# Upper V/III limit for antimonide growth without condensed antimony

**Student:** A binary antimonide MSb, with M a group III element, takes up one antimony atom per M atom. If I supply more antimony than that, why can't the surplus simply stay in the gas?

**Lecturer:** It can, up to the amount that saturated antimony vapour holds. To turn that into a limit on the V/III ratio we need the composition of the gas at the growing surface, so we start by fixing how atoms are counted. If species $j$ has partial pressure $p_j$ and contains $\nu_j$ atoms of some element, the *atom pressure* of that element is $\sum_j \nu_j p_j$. Call the inlet atom pressures of M and Sb $p_{\rm III}$ and $p_{\rm V}$. The V/III ratio is

$$R=\frac{p_{\rm V}}{p_{\rm III}} .$$

Chemical potentials and enthalpies are taken per particle, and $k_B$ is Boltzmann's constant.

**Student:** Inlet pressures alone don't fix the gas at the surface. What are you assuming about the reactor?

**Lecturer:** Five premises, which also set the range of validity.

1. The gas is ideal, and the reactants are dilute in a carrier. They reach the surface by steady Fick diffusion across a stagnant film of thickness $\delta$ at the growth temperature $T$. At the outer edge of the film the atom pressures have their inlet values, and nothing condenses inside the film.
2. Transport is equal: all species that contain M or Sb have the same constant diffusion coefficient $D$.
3. The surface is laterally uniform, and the precursors are fully decomposed there. The gas at the surface contains M as free atoms and antimony as Sb₂ and Sb₄. It is in equilibrium internally and with the condensed phases present.
4. The possible condensed phases are stoichiometric MSb, pure M and pure antimony, solid or liquid. MSb is stable against separation into its elements. An elemental phase appears, with no nucleation barrier, as soon as its formation lowers the Gibbs energy.
5. The supply $p_{\rm III}$ exceeds the saturation pressure $p_{\rm M,sat}$ of M atoms over pure M.

## Transport of atoms

**Student:** I already doubt that you can write down a flux. Precursors break up on their way through the film, and dimers pair into tetramers. You have given no rate constants for any of that.

**Lecturer:** With equal transport they drop out. Let $z$ be the distance from the surface, $c_j=p_j/k_BT$ the number density of species $j$, and $w_j$ its net rate of production per volume. In the steady state

$$D\,\frac{d^2c_j}{dz^2}+w_j=0 .$$

Multiply by $\nu_j$ and sum over the species. Reactions conserve the atoms of each element, so $\sum_j\nu_jw_j=0$ whatever the rate laws are. Because $D$ is common to all terms, the atom density $C=\sum_j\nu_jc_j$ obeys

$$\frac{d^2C}{dz^2}=0 .$$

Thus $C$ is linear in $z$, and the flux of atoms towards the surface is $D\,[C(\delta)-C(0)]/\delta$. Define $\beta=D/(\delta k_BT)$. For our two elements,

$$J_{\rm III}=\beta\,(p_{\rm III}-r),\qquad J_{\rm V}=\beta\,(R\,p_{\rm III}-P). \tag{1}$$

Here $r$ is the pressure of M atoms left in the gas at the surface, the *group III residue*, and $P$ is the antimony atom pressure there:

$$P=2p_2+4p_4 , \tag{2}$$

with $p_2$ and $p_4$ the surface partial pressures of Sb₂ and Sb₄.

**Student:** The pressure of the antimony vapour is $p_2+p_4$. Why should a tetramer count four times?

**Lecturer:** Because the conserved quantity is the number of atoms. A tetramer that diffuses away removes four of them and a dimer removes two.

Now suppose that MSb is the sole condensed phase. It takes up the two elements in equal numbers, so $J_{\rm V}=J_{\rm III}$. Insert (1), cancel $\beta$ and rearrange:

$$P-r=(R-1)\,p_{\rm III}. \tag{3}$$

The surplus of antimony over M in the gas at the surface equals the surplus at the inlet.

## Equilibrium at the surface

**Student:** That is one equation for three unknowns, $p_2$, $p_4$ and $r$. And couldn't the dimers be supersaturated while the tetramers are not?

**Lecturer:** Premise 3 excludes that and supplies the missing equations. Equilibrium among the antimony molecules means that there is one chemical potential $\mu$ per antimony atom, and that Sb$_n$ has the chemical potential $n\mu$. For an ideal gas with standard pressure $p^\circ$ and standard chemical potential $\mu_n^\circ$,

$$n\mu=\mu_n^\circ+k_BT\ln\frac{p_n}{p^\circ},\qquad n=2,\,4 .$$

Let $\mu_c$ be the chemical potential of pure condensed antimony at $T$. The saturation pressures are the values of $p_n$ at $\mu=\mu_c$:

$$p_{n,\rm sat}=p^\circ\exp\!\left(-\frac{\mu_n^\circ-n\mu_c}{k_BT}\right). \tag{4}$$

Define the antimony activity $a$ by $\mu=\mu_c+k_BT\ln a$. Solving for $p_n$ and dividing by (4) gives

$$p_2=a^2\,p_{2,\rm sat},\qquad p_4=a^4\,p_{4,\rm sat}. \tag{5}$$

Both species therefore reach saturation together, at $a=1$.

**Student:** You said "condensed" without choosing between solid and liquid. They have different chemical potentials.

**Lecturer:** Take $\mu_c$ to be the lower of the two at the temperature in question, and take the saturation pressures over that phase. Moving one atom from the gas into it changes the Gibbs energy by

$$\mu_c-\mu=-k_BT\ln a ,$$

which is negative for $a>1$. For $a\le1$ this phase cannot lower the Gibbs energy, and the other phase, whose chemical potential is at least as high, cannot either. By premise 4, the condition for having neither solid nor liquid antimony form is

$$a\le1 . \tag{6}$$

**Student:** That still leaves the residue. You can't set it to zero: the chemical potential of an ideal gas diverges at zero pressure.

**Lecturer:** We keep it, and it follows from equilibrium with the compound. Define the activity $a_{\rm M}$ relative to pure condensed M in the same way, so that $r=a_{\rm M}\,p_{\rm M,sat}$. Let $\Delta g$ be the Gibbs energy of formation of one formula unit of MSb from the condensed elements; premise 4 makes it negative. At equilibrium the chemical potentials of M and Sb add up to that of MSb. Subtracting the values for the pure elements leaves $k_BT\ln a_{\rm M}+k_BT\ln a=\Delta g$, or

$$a_{\rm M}\,a=K,\qquad K=e^{\Delta g/k_BT}<1 . \tag{7}$$

Hence

$$r=\frac{r_1}{a},\qquad r_1=K\,p_{\rm M,sat}, \tag{8}$$

where $r_1$ is the residue at antimony saturation. All three unknowns are now functions of $a$.

## The limit

**Lecturer:** Put (2), (5) and (8) into the balance (3):

$$F(a)\equiv 2p_{2,\rm sat}\,a^2+4p_{4,\rm sat}\,a^4-\frac{r_1}{a}=(R-1)\,p_{\rm III}. \tag{9}$$

**Student:** Multiplied out, that is a fifth-degree equation. If it has several positive roots, one could lie below 1 and another above, and your criterion would be ambiguous.

**Lecturer:** Differentiate:

$$F'(a)=4p_{2,\rm sat}\,a+16p_{4,\rm sat}\,a^3+\frac{r_1}{a^2}>0\qquad(a>0).$$

Also, $F\to-\infty$ as $a\to0$ and $F\to+\infty$ as $a\to\infty$. So each $R$ gives one positive root, and that root rises with $R$. It satisfies $a\le1$ if and only if $(R-1)\,p_{\rm III}\le F(1)$. Write the antimony atom pressure of the saturated vapour as

$$P_{\rm sat}=2p_{2,\rm sat}+4p_{4,\rm sat}.$$

Then $F(1)=P_{\rm sat}-r_1$, and condition (6) becomes

$$R\le R^*=1+\frac{P_{\rm sat}-r_1}{p_{\rm III}} . \tag{10}$$

When $r_1\ll P_{\rm sat}$ we drop the residue and obtain the upper V/III limit

$$\boxed{\,R\le R_{\max}=1+\frac{2p_{2,\rm sat}+4p_{4,\rm sat}}{p_{\rm III}}\,} \tag{11}$$

**Student:** So you did discard the residue in the end. What does that cost?

**Lecturer:** Subtract the two limits: $R_{\max}-R^*=r_1/p_{\rm III}$. This is positive, so (11) is a necessary condition whatever the size of the residue. It is also sufficient, except in a strip of width $r_1/p_{\rm III}$ just below $R_{\max}$.

**Student:** I would have demanded that the incoming antimony be undersaturated, $R\,p_{\rm III}\le P_{\rm sat}$. Where does your extra 1 come from?

**Lecturer:** From the crystal. It consumes equal numbers of antimony and M atoms, so by (3) the vapour has to hold the surplus of antimony over M. In terms of pressures, (11) reads $p_{\rm V}-p_{\rm III}\le P_{\rm sat}$. It limits a *difference* of pressures, so the allowed *ratio* depends on the supply. If, besides $r_1\ll P_{\rm sat}$, also $r_1\ll p_{\rm III}$, the growth flux at the limit is $J_{\rm III}=\beta p_{\rm III}$, and therefore

$$(R_{\max}-1)\,J_{\rm III}=\beta P_{\rm sat}.$$

Under these two conditions, doubling the growth rate at fixed $T$ and $\beta$ halves the margin $R_{\max}-1$.

## Beyond the limit

**Student:** You derived (9) by supposing that no antimony condenses. Above the limit that supposition contradicts itself, but you haven't shown what takes its place.

**Lecturer:** Then suppose that condensed antimony is present. Equilibrium with it fixes $a=1$, so $P=P_{\rm sat}$ and $r=r_1$. Since $a_{\rm M}=K<1$, no elemental M forms, and the whole flux $J_{\rm III}$ goes into MSb. That flux is positive by premise 5, because $r_1<p_{\rm M,sat}<p_{\rm III}$. The elemental deposit receives the antimony left over, which by (1) and (10) is

$$J_{\rm V}-J_{\rm III}=\beta\left[(R-1)\,p_{\rm III}-P_{\rm sat}+r_1\right]=\beta\,p_{\rm III}\,(R-R^*). \tag{12}$$

For $R>R^*$ the deposit grows steadily. For $R<R^*$ the rate is negative, so a deposit that is already there shrinks until it is gone. The two descriptions meet at the same boundary.

Dividing (12) by $J_{\rm III}=\beta(p_{\rm III}-r_1)$ gives the number $x$ of elemental antimony atoms deposited per formula unit of MSb above the limit:

$$x=\frac{R-R^*}{1-r_1/p_{\rm III}} . \tag{13}$$

For $r_1/p_{\rm III}\to0$, this becomes $x=R-R_{\max}$.

## Cooling

**Student:** Temperature doesn't appear in (11). How does it move the limit?

**Lecturer:** Through the saturation pressures. Let $\Delta h_n$ be the enthalpy needed to take one Sb$_n$ molecule from the condensed phase into the gas. The Gibbs–Helmholtz relation, applied to $\mu_n^\circ-n\mu_c$ in (4), gives

$$\frac{d\ln p_{n,\rm sat}}{dT}=\frac{\Delta h_n}{k_BT^2}.$$

Add the premise that these enthalpies, and the corresponding one for M, are positive and constant, with no change of condensed phase in the range considered. Integration from a reference temperature $T_0$ yields

$$p_{n,\rm sat}(T)=p_{n,\rm sat}(T_0)\exp\!\left[-\frac{\Delta h_n}{k_B}\left(\frac1T-\frac1{T_0}\right)\right]. \tag{14}$$

Both terms of $P_{\rm sat}$ fall exponentially in $1/T$, and so does $p_{\rm M,sat}$. At fixed $p_{\rm III}$, the limit $R_{\max}$ decreases monotonically towards 1 on cooling.

**Student:** A falling upper edge doesn't mean that the window closes. I could follow it down and grow at $R$ well below 1.

**Lecturer:** There is a lower edge too. Avoiding elemental M requires $a_{\rm M}\le1$, which by (7) means $a\ge K$. Because $F$ increases, this is equivalent to

$$R\ge R_{\min}=1+\frac{F(K)}{p_{\rm III}}=1+\frac{2p_{2,\rm sat}K^2+4p_{4,\rm sat}K^4-p_{\rm M,sat}}{p_{\rm III}} . \tag{15}$$

Since $K<1$, we have $R_{\min}<R^*$. Between these edges $r\le p_{\rm M,sat}<p_{\rm III}$, so MSb grows, and it is the sole condensed phase. Omitting the positive terms in (15) gives a lower bound, and with (10) and (11)

$$1-\frac{p_{\rm M,sat}}{p_{\rm III}}<R_{\min}<R^*<1+\frac{P_{\rm sat}}{p_{\rm III}} .$$

The two outer bounds tend to 1 on cooling. As long as the premises hold, the whole window therefore closes towards $R=1$.

**Student:** That value of 1 looks like a product of equal transport. What if the antimony species diffuse more slowly?

**Lecturer:** It does come from premise 2. Give all M species one coefficient $D_{\rm III}$ and all antimony species another, $D_{\rm V}$, with no molecule containing both elements. The argument for linear profiles holds for each element separately. With $\theta=D_{\rm III}/D_{\rm V}$, equality of the fluxes reads $R\,p_{\rm III}-P=\theta\,(p_{\rm III}-r)$, or

$$P-\theta r=(R-\theta)\,p_{\rm III}.$$

The left side still increases with $a$. Setting $a=1$ gives

$$R^*_\theta=\theta+\frac{P_{\rm sat}-\theta r_1}{p_{\rm III}} ,$$

which tends to $\theta$ on cooling. Slower antimony means $\theta>1$, and equal transport returns (10).

## A model of AlSb at 550 °C

**Student:** Then how much room is there for AlSb at 550 °C, with equal transport and an aluminium atom pressure of 2 Pa at the inlet? I want to run at $R$ = 2.

**Lecturer:** We take $T_0$ = 823.15 K and describe the system by the following assumed round parameters. The results belong to this model and are not measured properties of AlSb.

| Assumed parameter | Value |
|---|---|
| $p_{2,\rm sat}(T_0)$ | 0.03 Pa |
| $p_{4,\rm sat}(T_0)$ | 1 Pa |
| $p_{\rm M,sat}(T_0)$, for M = Al | 1 × 10⁻⁹ Pa |
| $\Delta g(T_0)$ | −0.5 eV |
| $\Delta h_2$ | 2.3 eV |
| $\Delta h_4$ | 2.0 eV |

The saturated vapour has the antimony atom pressure $P_{\rm sat}$ = 4.06 Pa, of which tetramers carry 98.5 percent. Equation (11) then gives

$R_{\max}$ = **3.03**.

From (7) and (8), $K$ = 8.7 × 10⁻⁴ and $r_1$ = 8.7 × 10⁻¹³ Pa. Dropping the residue thus shifts the limit by 4.3 × 10⁻¹³, which is negligible beside the margin $R_{\max}-1$. Equation (15) puts the lower edge at $R_{\min}-1$ = 2.2 × 10⁻⁸.

Your ratio lies inside the window. Without the residue, (9) is a quadratic in $a^2$, whose positive root is

$$a^2=\frac{\sqrt{p_{2,\rm sat}^2+4p_{4,\rm sat}\,(R-1)\,p_{\rm III}}-p_{2,\rm sat}}{4p_{4,\rm sat}} .$$

It gives $a$ = 0.836, below saturation.

**Student:** And if the surface is colder while I keep the same inlet pressures?

**Lecturer:** Insert (14) into (11). The shift from the residue stays below $p_{\rm M,sat}(T_0)/p_{\rm III}$ = 5 × 10⁻¹⁰, because $K<1$ and $p_{\rm M,sat}$ falls on cooling.

| Temperature (°C) | $P_{\rm sat}$ (Pa) | $R_{\max}$ |
|---|---|---|
| 550 | 4.06 | 3.03 |
| 500 | 0.653 | 1.33 |
| 450 | 0.0817 | 1.04 |

Your ratio meets the limit where $P_{\rm sat}(T)=(R-1)\,p_{\rm III}$. In the model that happens at 530 °C, which is 20 K below the starting temperature. At 500 °C the same inlet gas is beyond the limit, and by (13) it deposits 0.67 atoms of elemental antimony for each formula unit of AlSb.

All three curves of $R_{\max}$ against temperature sink towards $R=1$ on cooling, and elemental antimony condenses in the region above each. They follow from (11) and (14) with the assumed parameters, for your supply $p_{\rm III}$ = 2 Pa and for half and twice that value. Your ratio $R$ = 2 crosses the middle curve at 530 °C; doubling the supply halves the margin $R_{\max}-1$ and moves the crossing to a higher temperature.

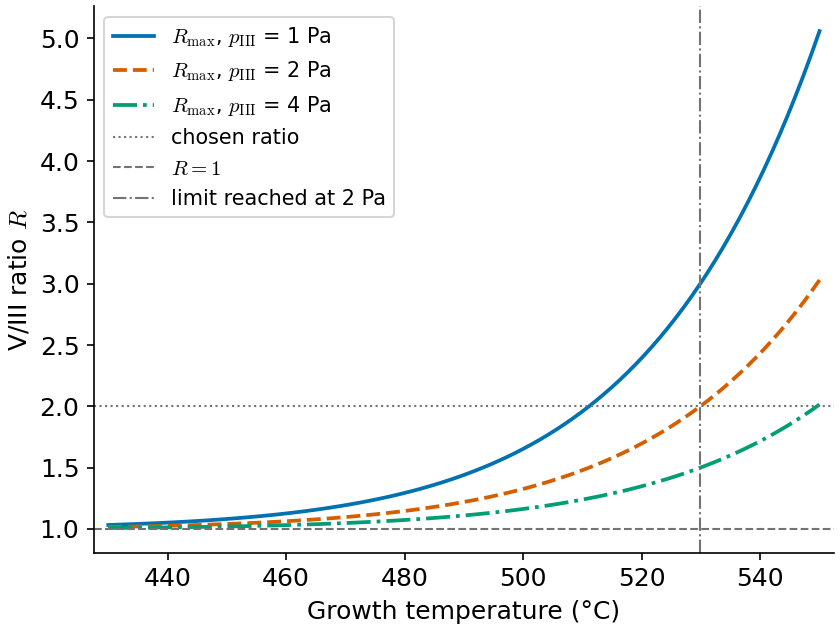

